# Bake temperature against gel dose in a three-state model of a zirconium-oxo resist

## Problem

A model zirconium-oxo film consists of clusters, each joined to $f\ge 3$ neighbours by links. A link is a place where a Zr–O–Zr bridge can form. The film receives a uniform dose $D$ (incident energy per unit area) and is then baked at the absolute temperature $T$ for a time $t$. The premises are as follows.

1. Each link is protected (P), activated (A) or condensed (C), independently of the other links. Before exposure all links are protected.
2. Exposure turns P into A with a fixed yield: equal increments of dose activate equal numbers of links, chosen at random among those still protected, until none is left. The activated fraction is $a=\sigma D$ for $0\le D\le 1/\sigma$. The constant $\sigma$ does not depend on the later bake.
3. The bake is isothermal. It leaves P unchanged and turns A into C by an irreversible first-order step with the rate constant
$$k(T)=k_0\exp\left[-\frac{E}{R}\left(\frac1T-\frac1{T_0}\right)\right].\tag{1}$$
Here $E>0$ is a constant molar activation energy, $R$ is the gas constant, and $k_0$ is the rate constant at the reference temperature $T_0$.
4. The links form an infinite tree, without closed loops. The film is a gel when condensed links join an infinite set of clusters. The gel dose $D_g$ is the threshold dose for this to hold after the bake.

The bake time is $t$ = 60 s and the reference temperature is $T_0$ = 450 K. The following parameters are assumed, and all numerical results belong to the model film they define.

| Assumed parameter | Value |
|---|---|
| Links per cluster, $f$ | 12 |
| Activation per unit dose, $\sigma$ | 0.01 cm²/mJ |
| Rate constant at $T_0$, $k_0$ | 0.02 s⁻¹ |
| Condensation activation energy, $E$ | 150 kJ/mol |

The activation energy is high in the sense that $E/(RT_0)$ = 40.1.

(a) Find the condensed fraction after the bake, and show that three states are the fewest that serve.

(b) Find the gel conversion and the gel dose.

(c) Derive the exchange rate $S=(\partial\ln D_g/\partial T)_t$ and its limits.

(d) Evaluate the results between 430 K and 470 K.

(e) Treat a finite temperature step, the recovery of $E$ from gel doses, and the effect of lowering $E$.

(f) Compare the model with the general statement for constant gel conversion, and find what "low activation" means when exposure saturates.

## Solution

### (a) Condensed fraction

Let $n_P$, $n_A$ and $n_C$ be the fractions of links in the three states, and let $\tau$ be the time elapsed in the bake. Premise 3 gives

$$\frac{d}{d\tau}\begin{pmatrix}n_P\\ n_A\\ n_C\end{pmatrix}=\begin{pmatrix}0&0&0\\ 0&-k&0\\ 0&k&0\end{pmatrix}\begin{pmatrix}n_P\\ n_A\\ n_C\end{pmatrix}.$$

By premise 2 the initial values are $(1-a,\,a,\,0)$. The second row gives $n_A=a\,e^{-k\tau}$, and the sum $n_A+n_C$ stays equal to $a$. Define the reduced bake time $x$ and the bake completion $g$ by

$$x=kt,\qquad g=1-e^{-x}.$$

At the end of the bake $n_P=1-a$ and $n_A=a\,e^{-x}$. The condensed fraction, or conversion, $p=n_C$ is

$$p=a\,g=\sigma D\,\bigl(1-e^{-kt}\bigr).\tag{2}$$

The dose enters through the first factor and the bake through the second.

Suppose that a link had two states, one condensed and one not. Exposure condenses nothing, so it would leave every link in the same uncondensed state, and the outcome of the bake could not depend on the dose. A second uncondensed state is needed to carry the record of the exposure into the bake. Three states are therefore the minimum for independent links.

### (b) Gel conversion and gel dose

Let $u$ be the probability that a given link, followed away from a cluster, does not lead to an infinite condensed network. This happens in one of two ways. Either the link is not condensed, or it is condensed and all $f-1$ onward links fail. On a tree the onward branches are independent, so

$$u=1-p+p\,u^{f-1}.$$

By the extinction theorem for branching processes, $u$ is the smallest root in the interval $[0,1]$. One root is $u=1$. To find another, write the equation as $1-u=p\,(1-u^{f-1})$ and divide by $p(1-u)$:

$$\frac1p=1+u+\dots+u^{f-2}.$$

The right side rises from 1 at $u=0$ to $f-1$ as $u\to1$. A root below 1 therefore exists when $1/p<f-1$, and not otherwise. The gel conversion is

$$p_c=\frac1{f-1}.\tag{3}$$

It is fixed by the connectivity and contains neither $T$ nor $t$. Setting $p=p_c$ in (2) gives

$$D_g=\frac{D_\infty}{1-e^{-kt}},\qquad D_\infty=\frac{p_c}{\sigma}.\tag{4}$$

The dose $D_\infty$ is a floor: it is the gel dose approached when every activated link condenses.

The activated fraction at the gel point is $a_g=\sigma D_g=p_c/g$. A gel can be reached if $a_g<1$, that is, if $g>p_c$. This condition reads

$$x>x_{\min}=\ln\frac{f-1}{f-2}.$$

With $x_0=k_0t$, equation (1) turns it into $T>T_{\min}$, where

$$\frac1{T_{\min}}=\frac1{T_0}+\frac RE\ln\frac{x_0}{x_{\min}}.\tag{5}$$

At or below $T_{\min}$ even a fully activated film does not gel in the time $t$.

### (c) Exchange rate

Take the logarithm of (4) and differentiate with respect to $\ln x$:

$$\frac{d\ln D_g}{d\ln x}=-\frac{x\,e^{-x}}{1-e^{-x}}=-B(x),\qquad B(x)\equiv\frac{x}{e^x-1}.$$

At fixed bake time, (1) gives $d\ln x/dT=E/(RT^2)$. The chain rule then yields

$$\boxed{\,S=\left(\frac{\partial\ln D_g}{\partial T}\right)_t=-\frac{E}{RT^2}\,\frac{kt}{e^{kt}-1}\,}\tag{6}$$

No expansion has been made, so (6) holds under premises 1–4 at every $T>T_{\min}$. The sign is negative: a hotter bake lowers the gel dose.

The factor $E/(RT^2)$ is the fractional gain in rate constant per kelvin. The factor $B$ is the part of that gain which appears as conversion. From part (a), $B=x\,n_A/n_C$ at the end of the bake, so it measures the activated links still available relative to those already used.

Since $e^x-1>x$ for $x>0$, one has $0<B<1$. Its derivative is

$$B'(x)=\frac{(1-x)e^x-1}{(e^x-1)^2}<0,$$

because $1-x<e^{-x}$. On heating, $x$ rises, so both $B$ and $E/(RT^2)$ fall. Hence $|S|$ decreases steadily with temperature. There are two limits.

- **Incomplete bake**, $x_{\min}<x\ll1$. Here $B=1-x/2+\dots$, so $S\simeq-E/(RT^2)$ and $D_g\simeq D_\infty/(kt)$. The gel dose is inversely proportional to the rate constant.
- **Nearly complete bake**, $x\gg1$. Here $B\simeq x\,e^{-x}$, so $S$ tends to zero and $D_g$ tends to $D_\infty$.

The bake time enters (4) through the same variable $x$. Therefore

$$\left(\frac{\partial\ln D_g}{\partial\ln t}\right)_T=-B(x),\qquad\left(\frac{\partial\ln t}{\partial T}\right)_{D_g}=-\frac{E}{RT^2}.\tag{7}$$

The factor $B$ cancels when temperature is traded for time, and it remains when temperature is traded for dose.

### (d) Numbers

Equations (3) and (4) give $p_c$ = 0.0909 and $D_\infty$ = 9.09 mJ/cm². With $x_0$ = 1.20 and $x_{\min}$ = 0.0953, equation (5) gives $T_{\min}$ = 423.3 K. All the temperatures in the table lie above this value.

| $T$ (K) | $x$ | $g$ | $D_g$ (mJ/cm²) | $B$ | $S$ (K⁻¹) |
|---|---|---|---|---|---|
| 430 | 0.186 | 0.170 | 53.6 | 0.910 | −0.0888 |
| 440 | 0.482 | 0.383 | 23.8 | 0.778 | −0.0725 |
| 450 | 1.20 | 0.699 | 13.0 | 0.517 | −0.0461 |
| 460 | 2.87 | 0.943 | 9.64 | 0.173 | −0.0147 |
| 470 | 6.61 | 0.999 | 9.10 | 0.00893 | −7.29 × 10⁻⁴ |

At $T_0$ the Arrhenius factor is $E/(RT_0^2)$ = 0.0891 K⁻¹. Multiplied by $B$ = 0.517, it gives a gel dose that falls at a rate of 4.61 % per kelvin, or 0.599 mJ/cm² per kelvin.

Where does a hotter bake stop buying a lower dose? The plot shows the gel dose (4) of the model film against temperature for $t$ = 60 s and $E$ = 150 kJ/mol, on a logarithmic axis so that the slope is proportional to $S$. The curve runs close to the incomplete-bake limit $D_\infty/(kt)$ at low temperature, bends away around 448 K, where $kt=1$ and the two limits cross, and then flattens onto the floor $D_\infty$ = 9.09 mJ/cm², where further heating gains almost nothing.

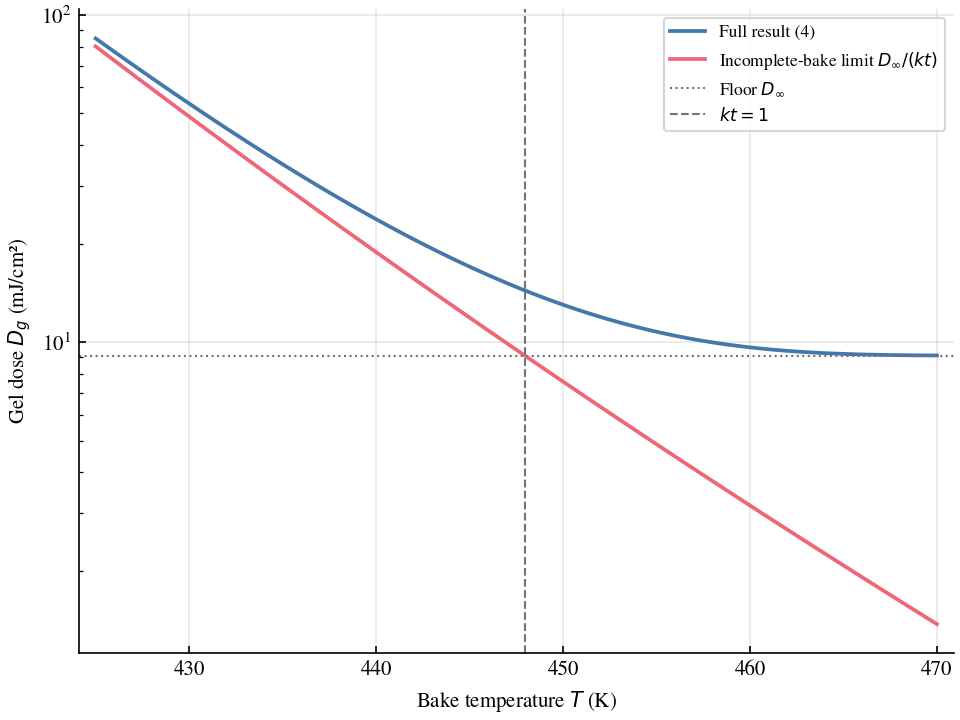

### (e) Finite steps and the role of the activation energy

**Finite step.** Integrating (6) between two temperatures $T_a$ and $T_b$ gives

$$\frac{D_g(T_b)}{D_g(T_a)}=\exp\int_{T_a}^{T_b}S\,dT=\frac{1-e^{-k(T_a)t}}{1-e^{-k(T_b)t}}.\tag{8}$$

For the step from 450 K to 460 K the ratio is 0.741. Holding $S$ at its initial value would give 0.631, which is too small because $|S|$ falls along the step. That estimate even lies below the floor $D_\infty/D_g(T_0)$ = 0.699.

The same step can be spent on time instead of dose. Keeping $kt$ fixed, as (7) requires, shortens the bake from 60 s to 25.1 s at unchanged gel dose.

**Recovering $E$.** The slope of $\ln D_g$ against $1/T$ defines an apparent activation energy,

$$E_{\mathrm{app}}=R\,\frac{d\ln D_g}{d(1/T)}=-RT^2S=E\,B(x)<E.$$

At $T_0$ it is 77.6 kJ/mol. To obtain $E$ itself, solve (4) for the reduced time, $x=-\ln(1-D_\infty/D_g)$, and apply (1) at two temperatures:

$$E=\frac{R\,\ln(x_b/x_a)}{1/T_a-1/T_b}.$$

The gel doses at 440 K and 460 K, together with $D_\infty$, return 150 kJ/mol in this way. A straight line through $\ln D_g$ at the same two values of $1/T$ gives the lower value 75.9 kJ/mol.

**Lower activation energy.** Take a second model film with an assumed $E$ of 50 kJ/mol and the same $k_0$, $\sigma$ and $f$. At $T_0$ both films have the same $x$, so $S$ is proportional to $E$. The second film has $S$ = −0.0154 K⁻¹, against −0.0461 K⁻¹ for the first.

At 470 K the order of the magnitudes is reversed. The second film has reached $x$ = 2.12 and has $S$ = −0.00788 K⁻¹, whereas the first has reached $x$ = 6.61 and has $S$ = −7.29 × 10⁻⁴ K⁻¹. The high activation energy thus gives the larger exchange rate at equal bake completion, and it also brings the gel dose close to its floor within a narrower temperature interval.

### (f) Comparison with the general statement

Let $p(D,T)>0$ be any differentiable conversion at fixed bake time, with $\partial p/\partial D>0$. Let the gel point lie at a conversion $p_c$ that is independent of dose and temperature. Along the curve $p(D_g,T)=p_c$ the change of $\ln p$ vanishes, so

$$S=-\frac{(\partial\ln p/\partial T)_D}{(\partial\ln p/\partial\ln D)_T}.$$

For a product $p=a(D)\,(1-e^{-kt})$ with $k$ given by (1), this becomes

$$S=-\frac{E}{RT^2}\,\frac{B(x)}{m},\qquad m=\left.\frac{d\ln a}{d\ln D}\right|_{D_g}.\tag{9}$$

If the conversion is proportional to the dose, then $m=1$ and (9) reduces to (6). This is the general statement, and the three-state model realises it with $a=\sigma D$. The constants $\sigma$ and $p_c$ drop out on differentiation. The tree of premise 4 therefore sets $D_\infty$ and $T_{\min}$, while any other network with a constant gel conversion has the same $S$.

The order in dose does matter. If both ends of a link had to be activated independently, each with probability $\sigma D$, then $a=(\sigma D)^2$ and $m=2$. The exchange rate would be half of (6).

**Saturating exposure.** Replace premise 2 by the rule that each increment of dose activates a fixed share of the links still protected:

$$\frac{da}{dD}=\sigma(1-a),\qquad a=1-e^{-\sigma D}.$$

The gel point still requires $a=a_g=p_c/g$, so $T_{\min}$ is unchanged and

$$D_g^{\mathrm{sat}}=-\frac1\sigma\ln(1-a_g).$$

The order in dose is now $m=\sigma D/(e^{\sigma D}-1)$. Evaluating it at $D_g^{\mathrm{sat}}$ and inserting it in (9) gives

$$S^{\mathrm{sat}}=\Phi(a_g)\,S,\qquad\Phi(a)=\frac{a}{-(1-a)\ln(1-a)}=1+\frac a2+\frac{5a^2}{12}+\dots\tag{10}$$

Here $S$ is the rate (6). Integrating $1<1/(1-z)<1/(1-a)$ over $0<z<a$ shows that $a<-\ln(1-a)<a/(1-a)$. It follows that

$$1<\Phi(a_g)<\frac1{1-a_g}.$$

Saturation therefore increases the magnitude of the exchange rate, by a relative amount less than $a_g/(1-a_g)$.

| $T$ (K) | $a_g$ | $D_g^{\mathrm{sat}}$ (mJ/cm²) | $\Phi$ | $S^{\mathrm{sat}}$ (K⁻¹) |
|---|---|---|---|---|
| 430 | 0.536 | 76.7 | 1.50 | −0.134 |
| 450 | 0.130 | 13.9 | 1.07 | −0.0494 |
| 470 | 0.0910 | 9.54 | 1.05 | −7.65 × 10⁻⁴ |

At $T_0$ the saturating rate exceeds (6) in magnitude by 7.3 %. As the bake approaches completion, $a_g$ tends to $p_c$ and the excess tends to 4.9 %. As $T$ falls towards $T_{\min}$, $a_g$ tends to 1 and $\Phi$ diverges, since $(1-a)\ln(1-a)\to0$.

With fixed-yield exposure, (6) holds throughout the range $1-e^{-kt}>p_c$. With saturating exposure it is the leading term at low activation, $a_g\ll1$, which is the condition $1-e^{-kt}\gg p_c$.